# Dynamic widening of Schmitt-trigger hysteresis under a ramp

## Statement

Near a switching threshold $V_H$ let
$$\dot x=a\,(V_{\rm in}-V_H)+b\,x^2,\qquad V_{\rm in}-V_H=rt,\qquad a,b,r>0 .$$
The state starts on the stable branch as $t\to-\infty$. It then diverges at
$$t_*=\frac{s_1}{(abr)^{1/3}},\qquad \Delta V=rt_*=\frac{s_1\,r^{2/3}}{(ab)^{1/3}},$$
where $s_1=$ 2.338 is the smallest positive root of $\mathrm{Ai}(-s)=0$.

## Model: one node, two parabolas

A current source $I(t)$ drives a capacitance $C$ in parallel with a model tunnel diode:
$$C\dot V=I(t)-i(V).$$
The diode has a current peak $(V_p,I_p)$ and a valley $(V_v,I_v)$, with $V_v-V_p=2w>0$ and midpoint $V_m=V_p+w$:
$$i(V)=\begin{cases}I_p-\kappa(V-V_p)^2,& V\le V_m\\ I_v+\kappa(V-V_v)^2,& V\ge V_m.\end{cases}$$

- Continuity at $V_m$ requires $I_p-I_v=2\kappa w^2$.
- Both slopes at $V_m$ equal $-2\kappa w$, so the pieces join smoothly.
- For a quasi-static sweep, the low-voltage state ends at $I_p$ and the high-voltage state ends at $I_v$. The static hysteresis width, measured in current, is $H_0=2\kappa w^2$.

**Up sweep.** Set $I=I_p+rt$ and $x=V-V_p$. For $x\le w$,
$$C\dot x=rt+\kappa x^2 .$$

**Down sweep.** Set $I=I_v-rt$ and $y=V_v-V$. For $y\le w$,
$$C\dot y=rt+\kappa y^2 .$$

The two equations are identical. Each is the general form with current as input, $a=1/C$ and $b=\kappa/C$. Each sweep is taken separately and starts on its stable branch as $t\to-\infty$.

## Closed solution

Define
$$k=\left(\frac{\kappa r}{C^2}\right)^{1/3},\qquad s=kt,\qquad x=\frac{kC}{\kappa}X .$$
Then
$$\frac{dX}{ds}=s+X^2 .$$
Put $X=-u'/u$, with the prime denoting $d/ds$. The quadratic terms cancel and leave $u''=-su$, whose solutions are $\mathrm{Ai}(-s)$ and $\mathrm{Bi}(-s)$.

As $s\to-\infty$, any admixture of $\mathrm{Bi}$ gives $X\to+\sqrt{-s}$, the unstable branch. The stable branch $X\to-\sqrt{-s}$ therefore selects
$$X(s)=\frac{\mathrm{Ai}'(-s)}{\mathrm{Ai}(-s)} .$$

Define the switching instant as the crossing of $V_m$, and the apparent threshold as the current at that instant. With
$$W=\frac{\kappa w}{kC},$$
the crossing $s_w$ is the root in $0<s<s_1$ of
$$\mathrm{Ai}'(-s_w)=W\,\mathrm{Ai}(-s_w).$$
The root is unique: $X<0$ for $s\le0$, while $X$ increases for $0<s<s_1$ and diverges at $s_1$.

After the up-sweep crossing, $I>I_p>i(V_m)$, so $V$ cannot return through $V_m$. The down sweep follows by the same argument with signs reversed.

Both thresholds move outward by $rs_w/k$. Hence the model gives exactly
$$H(r)=2\kappa w^2+\frac{2r s_w}{k}.$$

## Comparison with the general statement

The general statement places the jump at the divergence, $s=s_1$. This corresponds to $w\to\infty$ and gives the widening
$$\delta H_*=\frac{2rs_1}{k}=2s_1\,r^{2/3}\left(\frac{C^2}{\kappa}\right)^{1/3}.$$

For finite $w$ the crossing comes earlier. Since $dX/ds>X^2$ for $s>0$,
$$0<s_1-s_w<\int_W^\infty\frac{dX}{X^2}=\frac1W .$$
In time units,
$$0<t_*-t_w<\frac{C}{\kappa w}.$$
This bound does not depend on $r$, whereas $t_*\propto r^{-1/3}$. Therefore $s_w/s_1\to1$ as $r\to0$, and the $r^{2/3}$ law is the slow-ramp limit of the two-parabola trigger.

## Numbers

Assumed model parameters: $C=$ 2 pF, $\kappa=$ 50 mA/V², $w=$ 0.2 V. They give $H_0=$ 4 mA and $C/(\kappa w)=$ 0.200 ns.

Below, $\delta H=2rs_w/k$ is the exact widening of the model.

| $r$ (mA/ns) | $W$ | $t_w$ (ns) | $t_*$ (ns) | $\delta H$ (mA) | $\delta H_*$ (mA) | $\delta H/\delta H_*$ |
|---|---|---|---|---|---|---|
| 0.01 | 10 | 4.48 | 4.68 | 0.0896 | 0.0935 | 0.958 |
| 0.08 | 5 | 2.14 | 2.34 | 0.343 | 0.374 | 0.917 |
| 0.64 | 2.50 | 0.988 | 1.17 | 1.26 | 1.50 | 0.845 |

- Each step raises $r$ by a factor of 8. This halves $t_*$ and multiplies $\delta H_*$ by 4.
- The ratio $\delta H/\delta H_*$ rises towards 1 as the ramp slows.
- In every row $t_*-t_w$ lies below the bound $C/(\kappa w)$.
- At the fastest ramp the total hysteresis width is 5.26 mA, against the static 4 mA.

The ramp rate $r$ is varied at fixed $C=$ 2 pF, $\kappa=$ 50 mA/V² and $w=$ 0.2 V, and the exact widening $\delta H$ is plotted with the $r^{2/3}$ law $\delta H_*$. The two curves merge for slow ramps; for faster ones the law overestimates the widening by a growing amount.

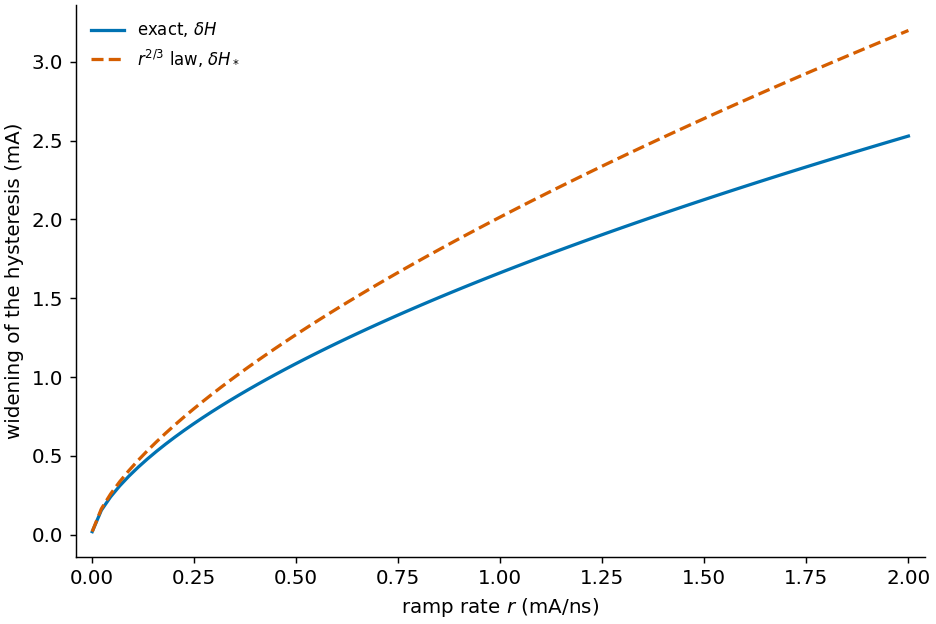

